Half-VDD bitline precharge: a two-capacitor cycle with margin comments

The statement. A bitline pair has capacitance C per line and swings fully between 0 and VDD. One cycle of sensing and precharge takes the supply energy

  C VDD²/2 with precharge to VDD/2 by equalisation,
  C VDD² with precharge to VDD.

Below, V stands for VDD.

[1] "A bitline pair": the smallest model
Two capacitors C, each from its line to ground, are enough. Write the state as (upper line, lower line), where "upper" is the line that the sense amplifier drives to V.

  Half-VDD cycle: (V/2, V/2) → (V, 0) → (V/2, V/2)
  Full-VDD cycle: (V, V) → (V, 0) → (V, V)

Premises: the supply voltage is constant, every step runs to its end, and no current passes straight from VDD to ground through the amplifier. The energy for driving control gates is not counted. The small signal that decides which line rises is taken to zero here; comment [7] restores it for the half-VDD cycle.

[2] "Supply energy": count charge, not stored energy
A supply at fixed V that delivers the charge q gives the energy V∫i dt = Vq. This differs from the change in ½Cv² on the line, because the path from supply to line also produces heat.

Half-VDD cycle. In sensing, the upper line rises from V/2 to V and takes q = CV/2 from the supply. The lower line discharges to ground and takes nothing from it. Equalisation connects the two lines to each other and to nothing else, so it also takes nothing. Hence

  E_half = V · CV/2 = CV²/2.

Full-VDD cycle. In sensing, the upper line stays at V and the lower line discharges to ground, so the supply delivers nothing. In precharge, the lower line rises from 0 to V and takes q = CV. Hence

  E_full = V · CV = CV².

The saving is CV²/2 per pair and cycle, and E_half/E_full = 1/2.

[3] "By equalisation": why the level comes out at V/2
Before the lines are joined, their total charge is CV + 0. Afterwards the capacitance 2C holds the same charge, so the common voltage is CV/(2C) = V/2. The level therefore renews itself after every full-swing sensing step, whichever line was the upper one.

[4] Where the energy goes
Let a resistance R represent each conducting path. While the upper line rises from V/2, the current is i = (V/2R) exp(−t/RC), and the heat is ∫i²R dt = CV²/8. The lower line, falling from V/2 to 0, gives another CV²/8. In equalisation through R the voltage difference is V exp(−2t/RC), and the heat is CV²/4. R cancels from all three results.

The balance in units of CV², with direct recharge of the lower line in the full-VDD cycle:

  Step                 Supplied   Heat   Stored afterwards
  Half-VDD, sense      1/2        1/4    1/2
  Half-VDD, equalise   0          1/4    1/4
  Full-VDD, sense      0          1/2    1/2
  Full-VDD, recharge   1          1/2    1

Each cycle returns to its initial stored energy, 1/4 or 1 in these units. Its total heat therefore equals its supply energy.

[5] Is it the level or the equalisation that saves energy?
It takes both. Suppose the lines are brought to V/2 separately: the upper one drains to ground, and the lower one is charged from VDD through a resistive path. The lower line then takes CV/2 in precharge, in addition to the CV/2 taken in sensing. The total is CV², and the saving has vanished.

Conversely, equalise first in the full-VDD cycle. Both lines then rise from V/2 to V and take 2 · CV/2 = CV, the same charge as direct recharge of the lower line. Equalisation alone saves nothing there.

[6] The general statement: any precharge level
Let the precharge level be xV, with 0 ≤ x ≤ 1. After sensing, the lines are first equalised at V/2. If x > 1/2, the missing charge comes from VDD through a resistive path; if x < 1/2, the surplus drains to ground. Sensing takes (1 − x)CV from the supply. Precharge takes 2C(x − 1/2)V = (2x − 1)CV for x > 1/2, and nothing otherwise. Thus

  E(x) = x CV² for x ≥ 1/2,
  E(x) = (1 − x) CV² for x ≤ 1/2,

or E(x) = CV² max(x, 1 − x). Since x and 1 − x add up to 1, the larger of them is at least 1/2, with equality at x = 1/2. The half-VDD level is thus the minimum under these premises, and x = 1 gives back the full-VDD result.

The supply energy per pair and cycle, in units of CV², is plotted against the precharge level x, together with its sensing and precharge parts. Up to x = 1/2 the total coincides with the sensing part and falls; beyond it, the precharge part grows twice as fast as the sensing part shrinks, so the total rises again.

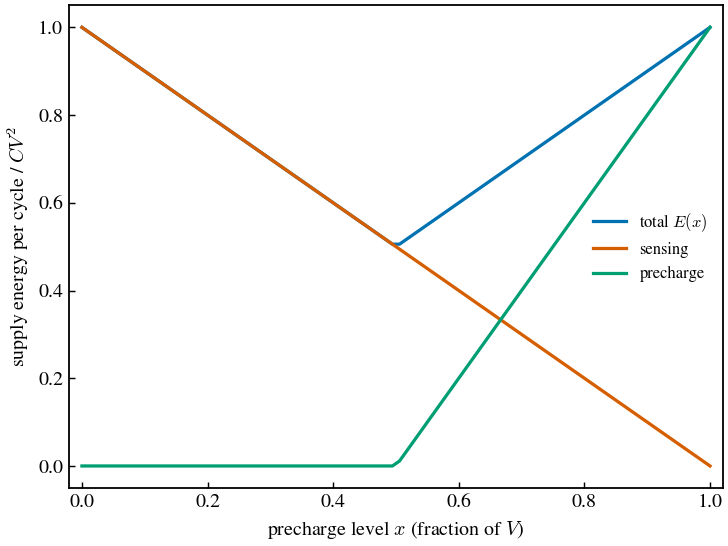

[7] Does the storage cell change the count?
Let a cell of capacitance Cs, holding V, open onto a line at V/2. Charge sharing gives the common voltage

  v = (CV/2 + CsV)/(C + Cs).

Restoring line and cell to V takes (C + Cs)(V − v) = CV/2, exactly the charge found without the cell. If the cell holds 0, its line becomes the lower one, and the partner line takes CV/2. The cell is disconnected before equalisation, so [3] still applies. For a cell that has kept its full level, E_half is therefore independent of Cs and of the stored bit.

With V = 1.1 V and assumed values C = 80 fF and Cs = 10 fF, a stored V shifts the line by v − V/2 = 61.1 mV. This shift directs the amplifier but leaves the energy per cycle unchanged.

[8] "Capacitance C per line": what about coupling within the pair?
Add a capacitance Cc between the two lines, with C still denoting the part to ground. The charge on the upper line is CV₁ + Cc(V₁ − V₂). Half-VDD sensing raises it by CV/2 + CcV. Full-VDD sensing raises it by CcV, and precharge after equalisation takes a further CV. So

  E_half = CV²/2 + CcV²,
  E_full = CV² + CcV².

The difference remains CV²/2, but the ratio becomes (C/2 + Cc)/(C + Cc), which exceeds 1/2 by Cc/[2(C + Cc)]. For an assumed Cc = 10 fF the ratio is 0.556. The factor of one half in the statement thus belongs to Cc = 0, while the saving CV²/2 holds for any Cc in this model.

[9] From one pair to a page of 8192 pairs
Each activated pair has one upper line, whatever its data. For N independent pairs with Cc = 0, the energies are N times those of one pair, and the data pattern drops out. With N = 8192, V = 1.1 V and the assumed C = 80 fF:

  Precharge   One pair            Page
  Half-VDD    48.4 fJ             396 pJ
  Full-VDD    96.8 fJ             793 pJ

The page saves 396 pJ per cycle. If activations follow one another every 50 ns, the mean supply power for the bitlines is 7.93 mW instead of 15.9 mW.

The general formula of [6] gives for the same page:

  x = 0:    793 pJ
  x = 1/4:  595 pJ
  x = 1/2:  396 pJ
  x = 3/4:  595 pJ
  x = 1:    793 pJ

The rows x = 1/2 and x = 1 reproduce the two page energies of the two-capacitor model.